\section*{Comments on the Merz law from step nucleation on a domain wall}

The comments below belong to this line of argument. A flat $180^\circ$ wall separates two domains with polarisations $+P_s$ and $-P_s$ along one axis, which lies in the wall plane. A field $E>0$ points along the polarisation of the growing domain. The wall advances by one lattice step of height $b$ when a disc of reversed polarisation forms on it and spreads. The mean time for one such advance is
\begin{equation}
\tau=\tau_0\,e^{E_{\mathrm a}/E},\qquad E_{\mathrm a}=\frac{\pi b\sigma^2}{2P_s k_B T}.
\label{merz}
\end{equation}
Here $\sigma>0$ is the wall energy per area, $T$ the temperature and $\tau_0$ a time independent of $E$. The quantity $E_{\mathrm a}$ is a field, although it is called an activation field by analogy of form with an activation energy. The crystal is free of defects, and $E$ is the uniform field inside it, held fixed while the disc forms.

\subsection*{Comment 1, at the factor 2 in $2P_sE$}

\textbf{Problem.} Each domain also polarises linearly in the field, so that $P=\pm P_s+\chi E$ with the same $\chi$ on both sides. Find the free energy released per reversed volume.

\textbf{Solution.} At fixed field the free energy density $g$ obeys $dg=-P\,dE$. At $E=0$ the two domains are equal in energy by symmetry, so integration from zero field gives
\begin{equation}
g_\pm(E)-g(0)=\mp P_sE-\tfrac12\chi E^2 .
\end{equation}
Reversal turns the unfavourable domain into the favourable one. The term in $\chi$ is common to both and cancels:
\begin{equation}
g_+-g_-=-2P_sE .
\label{bulk}
\end{equation}
The factor 2 counts the change of polarisation from $-P_s$ to $+P_s$. The dielectric constant does not enter.

\subsection*{Comment 2, at the missing face energy}

\textbf{Problem.} A disc of radius $r$ and height $b$ has two faces of area $\pi r^2$ and a rim of area $2\pi rb$. Explain why the rim alone is charged with the energy $\sigma$, and write the free energy of the disc.

\textbf{Solution.} Before the event, an area $\pi r^2$ of wall lies at the base of the disc. Afterwards the base separates two regions of equal polarisation and is no longer a wall, while the top face has become one. The area of wall parallel to the original plane is unchanged. The rim is new wall.

In a tetragonal crystal with the polar axis along $[001]$ and the wall on $(100)$, a rim portion with normal along $[010]$ is a piece of $(010)$ wall. The fourfold axis maps it onto the original wall, so a large wall of that orientation has the same $\sigma$. Two premises are added: a piece of height $b$ costs $\sigma$ times its area, and rim portions of every other orientation cost the same. With Eq.~(\ref{bulk}),
\begin{equation}
\Delta G(r)=2\pi rb\,\sigma-2P_sE\,\pi r^2b .
\label{disc}
\end{equation}

\subsection*{Comment 3, at ``hence the critical radius''}

\textbf{Problem.} Find the radius at which $\Delta G$ is stationary, show that it is a maximum, and find the barrier. How do edge cost and field gain share it?

\textbf{Solution.} The derivatives are
\begin{equation}
\frac{d\Delta G}{dr}=2\pi b\sigma-4\pi P_sE\,rb,\qquad
\frac{d^2\Delta G}{dr^2}=-4\pi P_sE\,b<0 .
\end{equation}
The first vanishes at
\begin{equation}
r^*=\frac{\sigma}{2P_sE},
\label{rstar}
\end{equation}
and the negative second derivative makes this point a maximum. There the edge costs $\pi b\sigma^2/(P_sE)$, and the field returns half of that amount. The remainder is
\begin{equation}
\Delta G^*=\frac{\pi b\sigma^2}{2P_sE}.
\label{barrier}
\end{equation}
A smaller disc lowers its free energy by shrinking, a larger one by spreading. The disc falls below the energy of the flat wall once $r>2r^*$, because Eq.~(\ref{disc}) has its second zero there.

\subsection*{Comment 4, at the choice of a disc}

\textbf{Problem.} Rim portions whose normal lies along the polar axis carry bound charge. Let such portions cost $\kappa\sigma$ per area, with $\kappa>0$ independent of size and field, and take a rectangular nucleus. Does the barrier keep its dependence on $E$?

\textbf{Solution.} Let $u$ be the side along the polar axis and $w$ the side across it. The two rim faces of length $w$ are the charged ones, so
\begin{equation}
\Delta G(u,w)=2b\sigma(u+\kappa w)-2P_sE\,b\,uw .
\end{equation}
Setting both first derivatives to zero gives $w^*=\sigma/(P_sE)$ and $u^*=\kappa\sigma/(P_sE)$. The pure second derivatives vanish and the mixed one is $-2P_sEb$. The matrix of second derivatives therefore has eigenvalues $\pm2P_sEb$, and the stationary point is a saddle with one downhill direction. Its height is
\begin{equation}
\Delta G^*_{\mathrm{rect}}=\frac{2\kappa b\sigma^2}{P_sE}
=\frac{4\kappa}{\pi}\,\Delta G^* .
\end{equation}
The $1/E$ dependence survives, and the numerical factor changes. For $\kappa=1$ the rectangle needs 1.27 times the barrier of the disc. For $\kappa>1$ the critical rectangle is elongated along the polar axis.

The same dependence follows for any fixed shape of linear size $\rho$, perimeter $p\rho$ and area $\alpha\rho^2$, with uniform edge energy $\sigma$. Maximising $b\sigma p\rho-2P_sEb\alpha\rho^2$ over $\rho$ gives
\begin{equation}
\Delta G^*_{\mathrm{shape}}=\frac{p^2}{8\alpha}\,\frac{b\sigma^2}{P_sE}.
\end{equation}
The disc has $p=2\pi$ and $\alpha=\pi$, which restores Eq.~(\ref{barrier}). The origin of $1/E$ is thus the competition between a cost that grows with length and a gain that grows with area.

\subsection*{Comment 5, at ``the switching time follows''}

\textbf{Problem.} Let critical discs form at a rate per wall area
\begin{equation}
J=J_0\,e^{-\Delta G^*/k_BT}=J_0\,e^{-E_{\mathrm a}/E},
\label{rate}
\end{equation}
with $J_0$ independent of $E$. A wall has area $A$, and the first disc sweeps it in a time much shorter than the wait for that disc. Find the mean time per layer.

\textbf{Solution.} Discs form independently at the total rate $JA$. The probability that none has formed by time $t$ is $e^{-JAt}$, and the mean wait is
\begin{equation}
\tau=\int_0^\infty e^{-JAt}\,dt=\frac1{JA}=\frac{1}{J_0A}\,e^{E_{\mathrm a}/E}.
\end{equation}
This is Eq.~(\ref{merz}) with $\tau_0=1/(J_0A)$. If the wall has to advance by $M$ layers one after another, the mean times add to $M\tau$. The prefactor grows by $M$, and $E_{\mathrm a}$ stays the same. A plot of $\ln\tau$ against $1/E$ is a straight line of slope $E_{\mathrm a}$.

\subsection*{Comment 6, at the slope on a large wall}

\textbf{Problem.} Now let the wall be unlimited, so that many discs form in the same layer and merge. Each starts with zero radius and spreads at a radial speed $v$ that does not depend on $E$. Layers fill one after another. What slope does $\ln\tau$ have against $1/E$?

\textbf{Solution.} A point is still uncovered at time $t$ if no disc started early enough and near enough to reach it. A disc started at $t'$ reaches the point if it began within the distance $v(t-t')$. The expected number of such starts is
\begin{equation}
\int_0^t J\,\pi v^2(t-t')^2\,dt'=\frac{\pi}{3}Jv^2t^3 .
\end{equation}
For random, independent starts, the Kolmogorov--Avrami theorem gives the uncovered fraction as the exponential of minus this number. The mean time at which a point is covered is then
\begin{equation}
\tau_{\mathrm{many}}=\int_0^\infty e^{-\pi Jv^2t^3/3}\,dt
=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi Jv^2}\right)^{1/3}.
\label{many}
\end{equation}
Since $J$ enters with the power $-1/3$, Eq.~(\ref{rate}) yields
\begin{equation}
\tau_{\mathrm{many}}\propto e^{E_{\mathrm a}/(3E)} .
\end{equation}
The Merz form holds again, with one third of the slope. A measured slope therefore gives $\sigma^2$ after the regime has been identified. Reading a slope of the many-disc regime with the single-disc formula makes $\sigma$ too small by the factor $\sqrt3$.

\subsection*{Comment 7, at ``no true threshold field''}

\textbf{Problem.} A true threshold would be a field $E_{\mathrm{th}}>0$ below which the wall stands still. Show that the unlimited wall has none if $v>0$ for every $E>0$. Then find the apparent threshold set by a finite observation time $t_w$ in the single-disc regime.

\textbf{Solution.} For every $E>0$ the barrier (\ref{barrier}) is finite, so $J>0$ and the time (\ref{many}) is finite. The wall moves, however small the field. At $E=0$ the free energy $2\pi rb\sigma$ rises without bound, no critical disc exists, and $J=0$. The approach to this value is flat:
\begin{equation}
\lim_{E\to0^+}\frac{e^{-E_{\mathrm a}/E}}{E^n}=0\qquad\text{for every } n=0,1,2,\ldots
\end{equation}
The nucleation rate thus has no term linear in the field, nor one of any higher power.

On a square wall of side $L$ the disc must fit, $2r^*<L$, which by Eq.~(\ref{rstar}) requires
\begin{equation}
E>\frac{\sigma}{P_sL}.
\label{fit}
\end{equation}
Below this field the disc formula makes no statement about the finite wall. Above it, in the single-disc regime, let the apparent threshold be the field at which $\tau=t_w$. For $t_w>\tau_0$,
\begin{equation}
E_w=\frac{E_{\mathrm a}}{\ln(t_w/\tau_0)} .
\label{window}
\end{equation}
A longer observation time gives a lower apparent threshold. It is a property of crystal and clock together.

\subsection*{Comment 8, at ``take $\sigma$ from first principles''}

\textbf{Problem.} A periodic supercell of tetragonal PbTiO$_3$ contains two $180^\circ$ walls on $(100)$ and measures one lattice cell along each in-plane axis. Its energy exceeds that of the same number of bulk cells by $U$. Express $\sigma$ and $E_{\mathrm a}$ through $U$, and evaluate them.

\textbf{Solution.} The in-plane axes are $[010]$, of length $a$, and $[001]$, of length $c$. Each wall has the area $ac$, and periodicity forces a second wall, so
\begin{equation}
\sigma=\frac{U}{2ac}.
\label{cell}
\end{equation}
The wall advances along $[100]$, and one lattice step is $b=a$, not $c$. Insertion into Eq.~(\ref{merz}) gives
\begin{equation}
E_{\mathrm a}=\frac{\pi U^2}{8\,a\,c^2P_sk_BT}.
\end{equation}
The compiled lattice constants at 300 K (listed by Wikipedia) are $a=$ 3.904 \AA\ and $c=$ 4.152 \AA. In the place of a first-principles result stands an assumed excess energy $U=$ 0.25 eV, and the polarisation is an assumed $P_s=$ 0.8 C/m$^2$. Both are used unchanged at $T=$ 300 K. The model wall then has $\sigma=$ 0.124 J/m$^2$ and $E_{\mathrm a}=$ 2.83 V/nm.

\subsection*{Comment 9, at the use for a PbTiO$_3$ memory layer}

\textbf{Problem.} The model wall of Comment 8 is a square of assumed side $L=$ 100 nm. Assume further $\tau_0=$ 1 ps and a step speed $v=$ 1 m/s, both independent of the field. Find the critical radius, the barrier and the mean time per layer at three fields. Check the premises, and find the apparent thresholds for observation times of 1 ms and 1000 s. What does an error of 10 percent in $\sigma$ do?

\textbf{Solution.} Equations (\ref{rstar}), (\ref{barrier}) and (\ref{merz}) give:

\begin{center}
\begin{tabular}{cccc}
$E$ (V/nm) & $r^*$ (nm) & $\Delta G^*/k_BT$ & $\tau$ (s)\\
\hline
0.08 & 0.965 & 35.3 & 2170\\
0.1 & 0.772 & 28.3 & 1.86\\
0.15 & 0.515 & 18.8 & 1.51 × 10⁻⁴
\end{tabular}
\end{center}

Three premises limit the field.

\emph{The disc fits on the wall.} Condition (\ref{fit}) demands a field above 0.00154 V/nm, which all three satisfy.

\emph{The disc is not smaller than the lattice.} Let the continuum formula be used for $r^*\ge a$. Then $E\le\sigma/(2P_sa)$, which is 0.198 V/nm. All three fields lie below this bound. At the middle field the critical disc covers $\pi r^{*2}/(ac)$, or 11.6 wall cells.

\emph{One disc sweeps the layer.} The longest path on the wall is its diagonal, and a step crosses it in $\sqrt2L/v=$ 1.41 × 10⁻⁷ s. This is less than a hundredth of the shortest time in the table, so the single-disc regime of Comment 5 applies at all three fields.

The apparent thresholds from Eq.~(\ref{window}) are 0.136 V/nm for the shorter observation time and 0.0818 V/nm for the longer one. Their ratio contains neither $\sigma$ nor $P_s$, since $E_{\mathrm a}$ cancels. Both fields satisfy the first two premises. The third holds as well, because each observation time, equal to $\tau$ at its threshold, is more than a hundred times the sweep time.

For the error in $\sigma$, let the true wall energy be $(1-\delta)\sigma$. Since $E_{\mathrm a}\propto\sigma^2$, the time changes by the factor
\begin{equation}
\frac{\tau'}{\tau}=\exp\!\left\{-\left[1-(1-\delta)^2\right]\frac{E_{\mathrm a}}{E}\right\}.
\end{equation}
With $\delta$ equal to 10 percent and the middle field, the mean time falls to 0.00466 of its former value. The square of the wall energy stands in an exponent, and a modest error in the supercell energy becomes a change of more than two orders of magnitude in the predicted switching time of this model wall.

The two curves draw apart toward low fields on the logarithmic time axis. They show the mean time per layer $\tau$ against $E$ for the model wall with $\sigma=$ 0.124 J/m$^2$ and for a wall energy lower by 10 percent, with $P_s=$ 0.8 C/m$^2$, $T=$ 300 K and $\tau_0=$ 1 ps held fixed. Their crossings with the horizontal lines at 1 ms and 1000 s mark the apparent thresholds, which lie at lower fields for the lower wall energy.

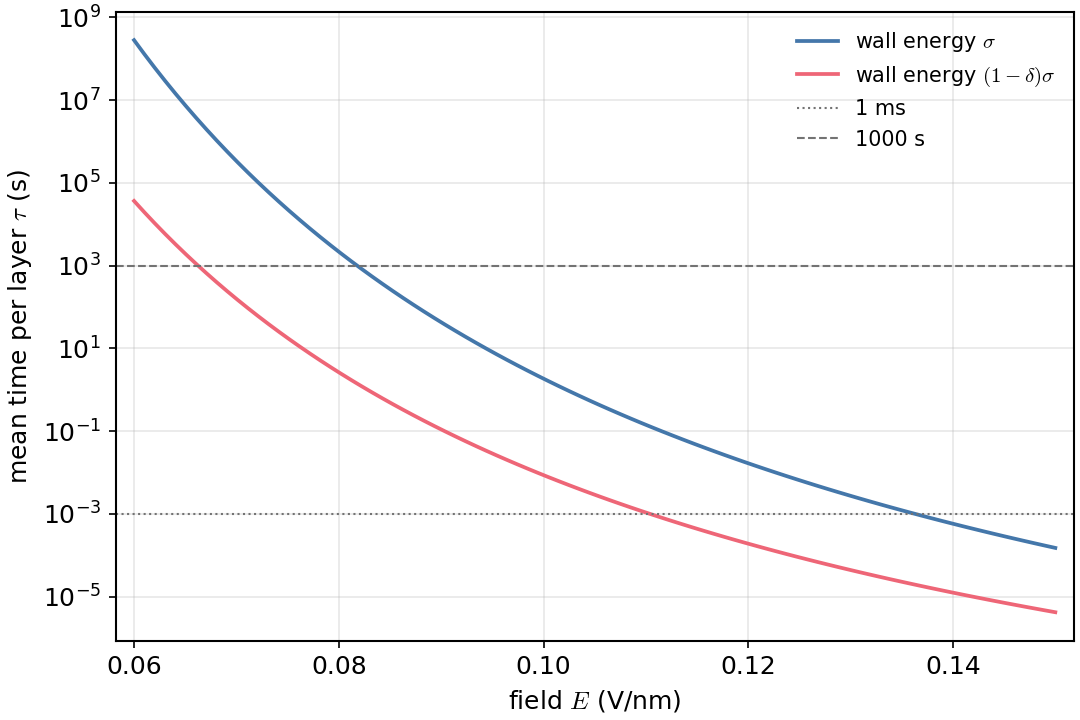

